# Bleaching of a hydroxyl radical probe: limits and scaling

**Student:** A probe in a copper–peroxide slurry captures radicals. Surely it bleaches exponentially?

**Lecturer:** That depends on its concentration $p$. Premises: a well-mixed solution; radicals, concentration $r$, produced at constant rate $g$; each capture by the probe, rate constant $k$, removes one probe molecule; all other radical loss has constant frequency $S$. Then

$$\dot r=g-(kp+S)r,\qquad \dot p=-kpr .$$

**Student:** Six quantities, $p,p_0,k,S,g,t$, and two dimensions, concentration and time. That makes four groups.

**Lecturer:** Yes:

$$x=\frac{p}{p_0},\quad \tau=\frac{gt}{p_0},\quad \kappa=\frac{S}{kp_0},\quad \varepsilon=\frac{g}{Sp_0}.$$

With $\rho=Sr/g$,

$$\varepsilon\frac{d\rho}{d\tau}=1-\left(1+\frac{x}{\kappa}\right)\rho,\qquad \frac{dx}{d\tau}=-\frac{x\rho}{\kappa}.$$

As $\varepsilon\to0$ at fixed $\kappa$, $\rho=\kappa/(\kappa+x)$ after the initial transient, so $dx/d\tau=-x/(\kappa+x)$. Separating and integrating from $x=1$:

$$1-x+\kappa\ln\frac1x=\tau,$$

or $k(p_0-p)+S\ln(p_0/p)=kgt$.

**Student:** You dropped $\varepsilon$ rather quickly.

**Lecturer:** Put $\rho=\kappa/(\kappa+x)$ into the left side. The leading relative correction to $\rho$ is $-\varepsilon\kappa x/(\kappa+x)^3$. Its magnitude peaks at $x=\kappa/2$, so it is at most $4\varepsilon/(27\kappa)$.

**Student:** And the other limits?

**Lecturer:** Take $\varepsilon\to0$ first, as above. Then iterate the resulting law once for extreme $\kappa$, and expand it for extreme $\tau$. Let $\theta=\tau/\kappa=kgt/S$ and $A=e^{(1-\tau)/\kappa}$.

| Regime | Leading form with correction |
|---|---|
| $\kappa\to0$, $\tau<1$ fixed | $x\approx1-\tau+\kappa\ln\frac{1}{1-\tau}$ |
| $\kappa\to\infty$, $\theta$ fixed | $x\approx e^{-\theta}\left[1+\frac{1-e^{-\theta}}{\kappa}\right]$ |
| $\tau\to0$ | $x\approx1-\frac{\tau}{1+\kappa}+\frac{\kappa\tau^2}{2(1+\kappa)^3}$ |
| $\tau\to\infty$ | $x\approx A\left(1-\frac{A}{\kappa}\right)$ |

**Student:** So where is the crossover?

**Lecturer:** The local order is

$$\frac{d\ln(-\dot p)}{d\ln p}=\frac{\kappa}{\kappa+x}.$$

It rises from near 0 for $p\gg S/k$ to near 1 for $p\ll S/k$, and equals $1/2$ at $p=S/k$. If $\kappa<1$, the trace gets there at

$$t_c=\frac{p_0}{g}\left(1-\kappa+\kappa\ln\frac1\kappa\right).$$

If $\kappa\ge1$, the order is at least $1/2$ from the start.

**Student:** Numbers, please. Coumarin at 0.1 mM.

**Lecturer:** Use a model probe at that concentration (1 mM = 1 mol m⁻³), with assumed $k=$ 5 × 10⁶ m³ mol⁻¹ s⁻¹, $S=$ 2 × 10⁵ s⁻¹ and $g=$ 10⁻⁴ mol m⁻³ s⁻¹. Then $\kappa=$ 0.400, $S/k=$ 0.0400 mM and $t_c=$ 967 s. The bound on the radical correction is 1.9 × 10⁻⁹.

So does this probe ever bleach exponentially? The plot shows $p$ on a logarithmic scale against time, with $p_0=$ 0.1 mM and $k$, $S$ and $g$ held at the values above, together with the late exponential $p_0A$. The trace steepens at first, passes $S/k$ at $t_c$, and then gradually merges with the straight line of the exponential.

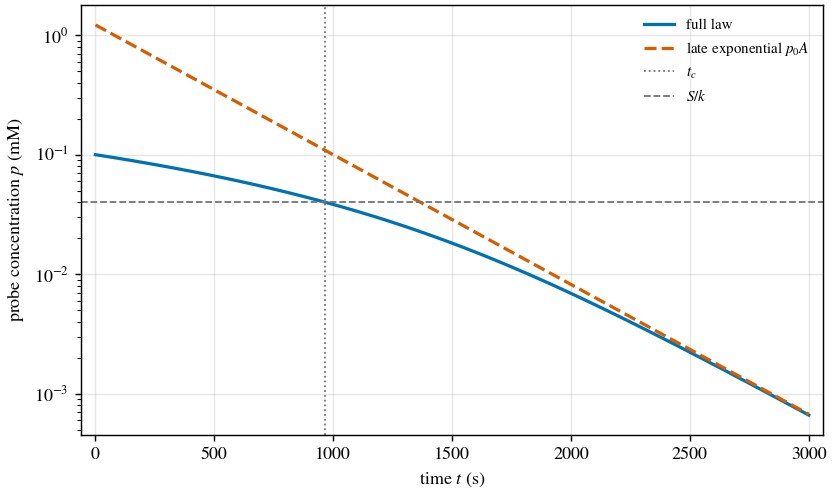

**Student:** Zero order would halve the probe in 500 s. Isn't that the half-life?

**Lecturer:** No. Setting $x=1/2$ gives

$$t_{1/2}=\frac{p_0}{2g}+\frac{S\ln2}{kg}.$$

The second term adds 277 s, for a total of 777 s. The terms are equal at $p_0=2\ln2\,S/k=$ 0.0555 mM. Our probe starts above that, so the zero-order term is the larger, but the background still delays the half-life.